Dear colleague,

The threshold shift of an aged transistor, modelled as the sum of a Poisson number of exponentially distributed steps, has the cumulants $\kappa_k=N\,k!\,h^k$, where $N$ is the mean number of charged defects and $h$ is the mean step. I derive this for you from four premises, obtain the skewness and the excess kurtosis from it, and prove that the distance from a normal distribution falls as $N^{-1/2}$. I then work out what is left of that distance in a large analogue pMOS transistor with thousands of defects.

## Premises and conventions

Take a population of nominally identical transistors, each read after the same stress and the same delay. Let $S$ be the change of the threshold voltage of one device from its own value before stress. Positive charge trapped in the gate oxide makes the threshold of a pMOS transistor more negative, and I count that direction as positive, so that $S\ge0$. Angle brackets denote the average over the population, and $\Pr$ denotes the fraction of the population that meets a condition. The model rests on these premises.

1. **Count.** The number $n$ of defects charged by the stress follows the Poisson distribution $P_n=e^{-N}N^n/n!$, with $n=0,1,2,\dots$
2. **Steps.** The defect labelled $i$ contributes a step $X_i$ with the exponential probability density $e^{-x/h}/h$ for $x\ge0$.
3. **Independence.** The steps are independent of one another and of $n$.
4. **Additivity.** The shift is $S=X_1+\dots+X_n$, with $S=0$ when $n=0$.

The parameters $N>0$ and $h>0$ are the same for all devices of the population. The stress history enters through their values at the moment of reading, so the derivation needs no law for their dependence on time.

I define the cumulants $\kappa_k$ as the Taylor coefficients of the logarithm of the moment generating function:

$$K(s)=\ln\langle e^{sS}\rangle=\sum_{k=1}^{\infty}\kappa_k\frac{s^k}{k!}.\tag{1}$$

The first cumulant is the mean, $\mu=\kappa_1$. To connect the next three with the central moments, remove the mean and expand the exponential:

$$\langle e^{s(S-\mu)}\rangle=e^{K(s)-\kappa_1s}=1+\kappa_2\frac{s^2}{2}+\kappa_3\frac{s^3}{6}+(\kappa_4+3\kappa_2^2)\frac{s^4}{24}+\dots$$

Comparing powers of $s$ shows that the variance is $\sigma^2=\kappa_2$, the third central moment is $\kappa_3$ and the fourth central moment is $\kappa_4+3\kappa_2^2$. The skewness and the excess kurtosis are therefore

$$\gamma_1=\frac{\langle(S-\mu)^3\rangle}{\sigma^3}=\frac{\kappa_3}{\kappa_2^{3/2}},\qquad \gamma_2=\frac{\langle(S-\mu)^4\rangle}{\sigma^4}-3=\frac{\kappa_4}{\kappa_2^2}.\tag{2}$$

A normal distribution has $K(s)=\mu s+\sigma^2s^2/2$, so that both vanish for it. I write $\varphi(z)=e^{-z^2/2}/\sqrt{2\pi}$ for the standard normal density, $\Phi(z)$ for its cumulative distribution and $Q(z)=1-\Phi(z)$ for its upper tail.

## The cumulants

Begin with one defect. By premise 2 the generating function of its step is

$$M(s)=\langle e^{sX}\rangle=\int_0^\infty e^{sx}\,\frac{e^{-x/h}}{h}\,dx=\frac{1}{1-hs},\qquad s<\frac1h.\tag{3}$$

The condition on $s$ makes the integral converge. For $|s|<1/h$ the right side is the geometric series $\sum_k h^ks^k$. The coefficient of $s^k/k!$ in $M(s)$ is the moment $\langle X^k\rangle$, so $\langle X^k\rangle=k!\,h^k$. In particular, a step has the mean $h$ and the variance $2h^2-h^2=h^2$.

Next take the devices that have a given number $n$ of charged defects. By premise 4, $e^{sS}$ is the product of the $n$ factors $e^{sX_i}$. By premise 3 the average of this product is the product of the averages, which is $M(s)^n$. This includes $n=0$, for which the product is empty and equals one. Weighting each $n$ with its probability from premise 1 gives

$$\langle e^{sS}\rangle=\sum_{n=0}^\infty e^{-N}\frac{[N M(s)]^n}{n!}=\exp\bigl(N[M(s)-1]\bigr).$$

Taking the logarithm and inserting (3), I obtain

$$K(s)=N[M(s)-1]=\frac{Nhs}{1-hs}=N\sum_{k=1}^\infty h^ks^k,\tag{4}$$

where the series holds for $|s|<1/h$. Comparison with (1), power by power, gives the cumulants:

$$\boxed{\kappa_k=N\langle X^k\rangle=N\,k!\,h^k,\qquad k=1,2,3,\dots}\tag{5}$$

The first equality uses the Poisson count, independence and additivity, and the second adds the exponential shape of the steps. The first four cumulants are

$$\mu=Nh,\qquad\sigma^2=2Nh^2,\qquad\kappa_3=6Nh^3,\qquad\kappa_4=24Nh^4.\tag{6}$$

The law of total variance shows where the factor 2 in $\sigma^2$ comes from. At fixed $n$ the shift has the mean $nh$ and the variance $nh^2$. The average of that variance, $Nh^2$, is the part due to the unequal steps. The variance of that mean is $h^2$ times the Poisson variance $N$, and it is the part due to the unequal counts. Each source thus supplies half of $\sigma^2$.

Inserting (6) in (2) gives the two measures of shape:

$$\boxed{\gamma_1=\frac{6Nh^3}{(2Nh^2)^{3/2}}=\frac{3}{\sqrt{2N}},\qquad\gamma_2=\frac{24Nh^4}{(2Nh^2)^2}=\frac{6}{N}.}\tag{7}$$

Both are positive, and the step $h$ has cancelled from both. If every step had the same size $h$, the first equality in (5) would give $\kappa_k=Nh^k$, hence a skewness $1/\sqrt N$ and an excess kurtosis $1/N$. The exponential spread of the steps therefore multiplies the skewness by $3/\sqrt2$ and the excess kurtosis by 6.

## The normal limit

To compare populations with different $N$, I measure the shift from its mean in units of its standard deviation. Define

$$Y=\frac Sh,\qquad\lambda=\frac{1}{\sqrt{2N}},\qquad Z=\frac{S-\mu}{\sigma}=\lambda\,(Y-N).$$

The cumulant generating function of $Z$ follows from (4) by putting $s=t/\sigma=\lambda t/h$ and subtracting $\mu t/\sigma=N\lambda t$. Since $N\lambda^2=1/2$,

$$K_Z(t)=\frac{N\lambda t}{1-\lambda t}-N\lambda t=\frac{t^2}{2(1-\lambda t)},\qquad t<\frac1\lambda.\tag{8}$$

The shape of the whole distribution thus depends on the single parameter $\lambda$. Expanding (8) shows that the cumulant of $Z$ of order $k\ge2$ is $k!\,\lambda^{k-2}/2$. For $k=3$ and $k=4$ this gives $\gamma_1=3\lambda$ and $\gamma_2=12\lambda^2$, in agreement with (7). Among the cumulants beyond the variance, the skewness carries the lowest power of $\lambda$ and so decays most slowly.

As $N\to\infty$ at fixed $t$, the function $K_Z(t)$ tends to $t^2/2$, which belongs to the standard normal distribution. By the continuity theorem for moment generating functions, convergence on an open interval around $t=0$ implies convergence of the distributions. Hence $\Pr(Z\le z)\to\Phi(z)$ for every $z$. To find the rate of this convergence I next construct the distribution itself.

## The distribution at finite N

The devices without a charged defect form a fraction $e^{-N}$ of the population, located at $Y=0$. For $n\ge1$, the variable $Y$ is a sum of $n$ independent exponential variables of unit mean. It has the gamma density $y^{n-1}e^{-y}/(n-1)!$, because the generating function of that density is $(1-t)^{-n}$, as (3) requires. I shall use the modified Bessel functions of integer order $k\ge0$, with their standard series and integral representation:

$$I_k(x)=\sum_{j=0}^\infty\frac{(x/2)^{2j+k}}{j!\,(j+k)!}=\frac1\pi\int_0^\pi e^{x\cos\theta}\cos k\theta\,d\theta.\tag{9}$$

Weighting the gamma densities with $P_n$ and setting $j=n-1$ gives the density of $Y$ for $y>0$:

$$f(y)=e^{-N-y}\sum_{n=1}^\infty\frac{N^ny^{n-1}}{n!\,(n-1)!}=e^{-N-y}\sqrt{\frac Ny}\;I_1\bigl(2\sqrt{Ny}\bigr).\tag{10}$$

Let $T(y)=\Pr(Y>y)$ be the fraction of devices whose shift exceeds $hy$. Repeated integration by parts gives the tail of one gamma density:

$$\int_y^\infty\frac{u^{n-1}e^{-u}}{(n-1)!}\,du=\sum_{m=0}^{n-1}e^{-y}\frac{y^m}{m!}.$$

The right side is the probability that a Poisson variable $m$ of mean $y$ is smaller than $n$. Averaging over $n$ therefore gives

$$T(y)=\Pr(n>m),\tag{11}$$

where $n$ and the auxiliary variable $m$ are independent Poisson variables with the means $N$ and $y$. The probability that their difference equals $k\ge0$ is a sum over the value $j$ of $m$, and the series in (9) evaluates it:

$$\Pr(n-m=k)=e^{-N-y}\sum_{j=0}^\infty\frac{N^{j+k}y^j}{(j+k)!\,j!}=e^{-N-y}\,\zeta^k\,I_k\bigl(2\sqrt{Ny}\bigr),\tag{12}$$

with $\zeta=\sqrt{N/y}$.

For a level above the mean, $y>N$, we have $\zeta<1$. The series $\sum_{k\ge1}\zeta^k\cos k\theta$ then converges uniformly and may be summed under the integral in (9). It is the real part of the geometric sum $\zeta e^{i\theta}/(1-\zeta e^{i\theta})$. Summing (12) over $k\ge1$ and using $\cos\theta=1-2\sin^2(\theta/2)$ in the exponent, I find

$$T(y)=\frac{e^{-(\sqrt y-\sqrt N)^2}}{\pi}\int_0^\pi e^{-4\sqrt{Ny}\,\sin^2(\theta/2)}\,\frac{\zeta\cos\theta-\zeta^2}{1-2\zeta\cos\theta+\zeta^2}\,d\theta.\tag{13}$$

No expansion in $N$ has entered, so (13) holds under premises 1 to 4 for every $N>0$ and every $y>N$.

## The rate of approach

I measure the distance from normality by the largest difference between the cumulative distributions,

$$D_N=\sup_z\,\bigl|\Pr(Z\le z)-\Phi(z)\bigr|.$$

A lower bound follows from the single point $z=0$, which is $y=N$. There the variables $n$ and $m$ in (11) have the same distribution, so $n>m$ and $m>n$ are equally probable. Each has the probability $[1-\Pr(n=m)]/2$, and (12) with $k=0$ gives $\Pr(n=m)=e^{-2N}I_0(2N)$. Consequently

$$\Pr(S\le\mu)=\frac12+B_N,\qquad B_N=\frac{e^{-2N}I_0(2N)}{2}=\frac1{2\pi}\int_0^\pi e^{-4N\sin^2(\theta/2)}\,d\theta.\tag{14}$$

Since $B_N>0$, more than half of the devices lie at or below the mean shift, whatever the value of $N$. A normal distribution puts one half there, so $D_N\ge B_N$. The inequality $\sin(\theta/2)\le\theta/2$ bounds the integrand from below by $e^{-N\theta^2}$, whose integral is an error function:

$$D_N\ge B_N\ge\frac{\operatorname{erf}(\pi\sqrt N)}{4\sqrt{\pi N}}.\tag{15}$$

To find the limiting form of $B_N$, substitute $\theta=u/\sqrt N$ in (14). The integrand tends to $e^{-u^2}$, and it stays below $e^{-4u^2/\pi^2}$ because $\sin(\theta/2)\ge\theta/\pi$ on the interval. Dominated convergence then gives, as $N\to\infty$,

$$B_N\sim\frac{1}{4\sqrt{\pi N}}=\frac{\gamma_1}{6\sqrt{2\pi}}.\tag{16}$$

For an upper bound I use the Berry–Esseen theorem. It states that a standardised sum of $L$ independent, identically distributed terms lies within the distance $C\beta_3/\sqrt L$ of the normal distribution. Here $\beta_3$ is the third absolute moment of one standardised term, which must be finite, and $C$ is a constant independent of the distribution and of $L$.

Let $N\ge1$ and take for $L$ the integer part of $N$, so that $L\ge N/2$. Because (4) is proportional to $N$, the shift has the same distribution as a sum of $L$ independent shifts, each with the mean count $\nu=N/L\ge1$. By (2) and (7), the fourth standardised moment of each is $3+6/\nu\le9$. Lyapunov's inequality between moments gives $\beta_3\le9^{3/4}=3\sqrt3$. Together with (15), the theorem yields

$$\frac{\operatorname{erf}(\pi\sqrt N)}{4\sqrt{\pi N}}\le D_N\le\frac{3\sqrt6\,C}{\sqrt N},\qquad N\ge1.\tag{17}$$

Both bounds fall as $N^{-1/2}$, which is therefore the rate of approach to normality. In this sense the approach is slow: by (16), a tenfold reduction of the excess $B_N$ at large $N$ takes a hundred times as many defects.

## Quantiles and tails

To set a margin you need the shift that a prescribed fraction of the devices exceeds. I obtain it by expanding (10) for large $N$, after bounding the probability far from the mean.

For $y>N$ and $0<t<1$, Markov's inequality applied to $e^{tY}$ gives $\Pr(Y\ge y)\le\exp[Nt/(1-t)-ty]$. The exponent is smallest where $N/(1-t)^2=y$, that is, at $t=1-\sqrt{N/y}$, and its value there is $-(\sqrt y-\sqrt N)^2$. For $0<y<N$ the same $t$ is negative, and the same expression bounds $\Pr(Y\le y)$. I therefore introduce the variable

$$W=\sqrt2\,\bigl(\sqrt Y-\sqrt N\bigr),\qquad Y=N(1+\lambda W)^2,\qquad Z=W+\frac\lambda2W^2.\tag{18}$$

In terms of it, the two bounds combine to $\Pr(|W|\ge w)\le2e^{-w^2/2}$ for $0<w<1/\lambda$.

The density of $W$ is $p(w)=f(y)\,dy/dw$. From (18) we have $dy/dw=(1+\lambda w)/\lambda$ and $\sqrt{N/y}=1/(1+\lambda w)$. The argument of the Bessel function becomes $x=(1+\lambda w)/\lambda^2$, and $N+y=x+w^2/2$. Hence $p(w)=\lambda^{-1}e^{-w^2/2}e^{-x}I_1(x)$. The standard expansion for large $x$ is

$$e^{-x}I_1(x)=\frac{1}{\sqrt{2\pi x}}\left[1-\frac{3}{8x}+O(x^{-2})\right].$$

Inserting it and expanding in $\lambda$ gives

$$p(w)=\frac{\varphi(w)}{\sqrt{1+\lambda w}}\left[1-\frac{3\lambda^2}{8(1+\lambda w)}+O(\lambda^4)\right]=\varphi(w)\left[1-\frac{\lambda w}{2}+\frac{3\lambda^2}{8}(w^2-1)+\dots\right].\tag{19}$$

This series may be integrated term by term, for the following reason. For $\lambda<1/4$, inside the window $|w|\le\lambda^{-1/2}$ we have $|\lambda w|<1/2$, and the remainder is bounded by a constant times $\lambda^3(1+|w|^3)\varphi(w)$. Its integral is of order $\lambda^3$. Outside the window the probability, including that at $Y=0$, is at most $2e^{-1/(2\lambda)}$. This vanishes faster than any power of $\lambda$, as do the integrals of the retained terms over the same region.

With $\varphi'=-w\varphi$ and $(w\varphi)'=(1-w^2)\varphi$, the integration gives

$$\Pr(W\le w)=\Phi(w)+\varphi(w)\left[\frac\lambda2-\frac{3\lambda^2w}{8}\right]+O(\lambda^3).\tag{20}$$

Now fix $z$, and let $w_z$ be the value at which this probability equals $\Phi(z)$. Put $w_z=z+a\lambda+b\lambda^2+O(\lambda^3)$ in (20), expand about $z$ and divide by $\varphi(z)$. The terms of first and second order must vanish separately:

$$a+\frac12=0,\qquad b-\frac{za^2}{2}-\frac{za}{2}-\frac{3z}{8}=0.$$

The solution is $a=-1/2$ and $b=z/4$. By (18), $Z$ increases with $W$ over the whole range $W\ge-1/\lambda$, so the corresponding quantile of $Z$ is

$$w_z+\frac\lambda2w_z^2=z+\frac\lambda2(z^2-1)-\frac{\lambda^2z}{4}+O(\lambda^3).$$

Multiplying by $\sigma=h/\lambda$ and adding the mean gives the shift $S_z$ that a fraction $Q(z)$ of the devices exceeds:

$$\boxed{S_z=\mu+z\sigma+\frac h2(z^2-1)-\frac{zh}{4\sqrt{2N}}+O\!\left(\frac hN\right).}\tag{21}$$

This holds at fixed $z$ as $N\to\infty$. The first two terms are the normal quantile. The third equals $\sigma\gamma_1(z^2-1)/6$ and is thus the correction due to the skewness. At fixed $h$ it is independent of $N$, and its ratio to $\sigma$ falls because $\sigma$ grows. Setting $z=0$ shows that the median lies half a mean step below the mean, up to terms of order $h/N$.

If you fix the level at $\mu+z\sigma$ and ask for the fraction beyond it, solve (18) for $w=z-\lambda z^2/2+O(\lambda^2)$ and insert this in (20). The result is $\Pr(Z>z)=Q(z)+\lambda(z^2-1)\varphi(z)/2+O(\lambda^2)$. Dividing by the normal tail gives, at fixed $z$,

$$\frac{\Pr(Z>z)}{Q(z)}=1+\delta_1+O\!\left(\frac1N\right),\qquad\delta_1=\frac{(z^2-1)\,\varphi(z)}{2\sqrt{2N}\,Q(z)}.\tag{22}$$

For $z>1$ the correction is positive, so at large $N$ the normal distribution underestimates the fraction of strongly shifted devices. The mean count at which $\delta_1$ has fallen to a chosen tolerance $\delta$ is

$$N_\delta=\frac18\left[\frac{(z^2-1)\,\varphi(z)}{\delta\,Q(z)}\right]^2.\tag{23}$$

For positive $z$ we have $Q(z)<\int_z^\infty(u/z)\,\varphi(u)\,du=\varphi(z)/z$. For $z>1$ it follows that $N_\delta>z^2(z^2-1)^2/(8\delta^2)$, a bound that grows as the sixth power of $z$. The count needed for a normal description thus depends on how far into the tail you apply it.

## What you can extract from a set of devices

The first two relations in (6) can be solved for the parameters: $h=\sigma^2/(2\mu)$ and $N=2\mu^2/\sigma^2$. The mean and the variance then fix the higher cumulants, and eliminating $N$ from (7) gives

$$\gamma_1=\frac{3\sigma}{2\mu},\qquad\gamma_2=\frac43\,\gamma_1^2.\tag{24}$$

These relations have no adjustable parameter, so a population that violates either of them violates at least one of the four premises.

To judge how many devices it takes to see the skewness, consider $J$ independent readings from a normal population, standardised to values $Z_j$, and let a bar denote their sample average. The third central moment of the sample is $\overline{Z^3}-3\,\overline{Z}\;\overline{Z^2}+2\,\overline{Z}^{\,3}$. For large $J$, the average $\overline Z$ is of order $J^{-1/2}$ and $\overline{Z^2}$ tends to one. To leading order the sample skewness is therefore the average of $Z^3-3Z$. The normal moments $\langle Z^2\rangle=1$, $\langle Z^4\rangle=3$ and $\langle Z^6\rangle=15$ give it the variance $(15-18+9)/J=6/J$. The skewness (7) equals three of these standard errors when $3/\sqrt{2N}=3\sqrt{6/J}$, that is, when

$$J=12N.\tag{25}$$

For a matched analogue pair, assume that the two transistors age independently with the same $N$ and $h$. The generating function of the difference of their shifts factorises, and its logarithm is

$$K(s)+K(-s)=\frac{2Nh^2s^2}{1-h^2s^2}.\tag{26}$$

The odd cumulants cancel and the even ones double. The ageing mismatch of the pair therefore has zero mean, zero skewness, the variance $4Nh^2$ and the excess kurtosis $48Nh^4/(4Nh^2)^2=3/N$.

## Numerical illustration: a large analogue pMOS transistor

Take a gate area $A$ of 1 µm². The remaining inputs are assumed parameters of a model device, and the results belong to that model. I assume an oxide of thickness $d$ = 2 nm and relative permittivity $\varepsilon_r$ = 4, and a mean areal density $n_A$ = 2 × 10¹¹ cm⁻² of defects charged by the stress.

An elementary charge $q$ spread uniformly over the interface between oxide and channel shifts the threshold by $q$ divided by the oxide capacitance $\varepsilon_r\varepsilon_0A/d$, where $\varepsilon_0$ is the vacuum permittivity. I take the mean step to be $g$ times this value, with an assumed factor $g$ = 2. Then

$$N=n_AA,\qquad h=\frac{g\,q\,d}{\varepsilon_r\varepsilon_0A}.\tag{27}$$

With the other parameters fixed, (6) and (7) make the mean shift independent of the area, while $\sigma$ and $\gamma_1$ fall as $A^{-1/2}$ and $\gamma_2$ falls as $A^{-1}$.

The inputs give $N$ = 2000 and $h$ = 0.0181 mV. By (6), the mean shift is 36.2 mV and the standard deviation is 1.14 mV. By (7), the skewness is 0.0474 and the excess kurtosis is 0.00300. By (25), you would need 24000 devices for this skewness to reach three standard errors. A matched pair of such transistors has an ageing mismatch with a standard deviation of 1.62 mV and an excess kurtosis of 0.00150.

At the centre of the distribution, (14) places 50.32 per cent of the devices at or below the mean. The excess over one half is $B_N$ = 0.00315, which the limiting form (16) reproduces to better than one part in a thousand.

For the upper tail, the table compares the normal fraction $Q(z)$ with the fraction $T$ found by integrating (13) at $y=N+z\sqrt{2N}$. The last column is the first-order estimate (22) of their ratio.

| $z$ | Level $\mu+z\sigma$ (mV) | $Q(z)$ | $T$ | $T/Q$ | $1+\delta_1$ |
|---|---|---|---|---|---|
| 2 | 38.48 | 0.0228 | 0.0240 | 1.06 | 1.06 |
| 3 | 39.62 | 0.00135 | 0.00164 | 1.22 | 1.21 |
| 4 | 40.77 | 3.17 × 10⁻⁵ | 5.04 × 10⁻⁵ | 1.59 | 1.50 |
| 5 | 41.91 | 2.87 × 10⁻⁷ | 7.03 × 10⁻⁷ | 2.45 | 1.98 |

The ratio $T/Q$ rises from row to row and exceeds two at five standard deviations. There $\delta_1$ is close to one, and the first-order estimate falls below the ratio obtained from (13). Reducing $\delta_1$ at $z=5$ to a tolerance $\delta$ = 0.1 would require, by (23), a mean count of 1.94 × 10⁵. At the assumed defect density this corresponds to a gate area of 96.8 µm², for which (13) gives $T/Q$ = 1.104.

Integrating (13) at $y=N+z\sqrt{2N}$ and dividing by $Q(z)$ gives the ratio plotted against $z$ for gate areas of 1, 10 and 100 µm² at the same defect density, with the first-order estimate (22) for the two smaller areas. The estimate follows the exact ratio at small $z$ and falls below it further out, most visibly for the smallest device. The larger the area, the further into the tail the ratio stays below $1+\delta$, and for the largest it reaches this value only near $z=5$.

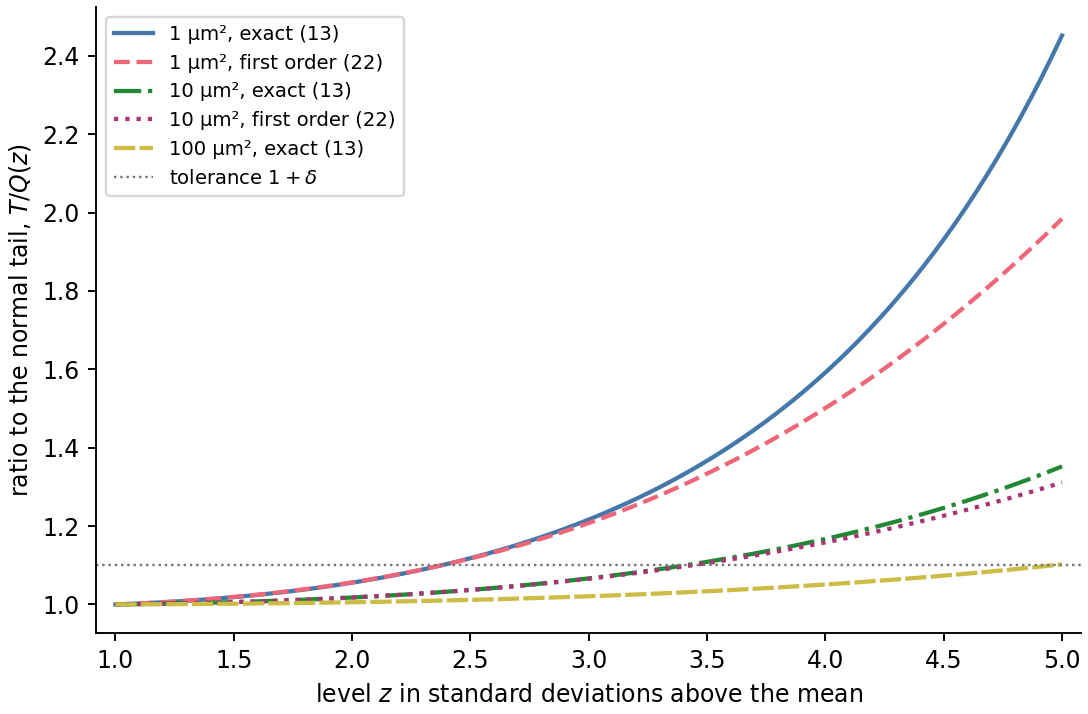

For the original device, (21) gives the level that restores the fraction $Q(5)$. It is $S_5$ = 42.13 mV, against the normal value of 41.91 mV. Inserting this level in (13) gives a fraction of 2.87 × 10⁻⁷, which agrees with $Q(5)$ to better than one part in a thousand. For this model transistor, a limit set at the normal five-sigma level is thus exceeded by 2.45 times as many devices as the normal distribution predicts, and you remove the excess by raising the limit by 0.217 mV, which is less than one per cent of its value.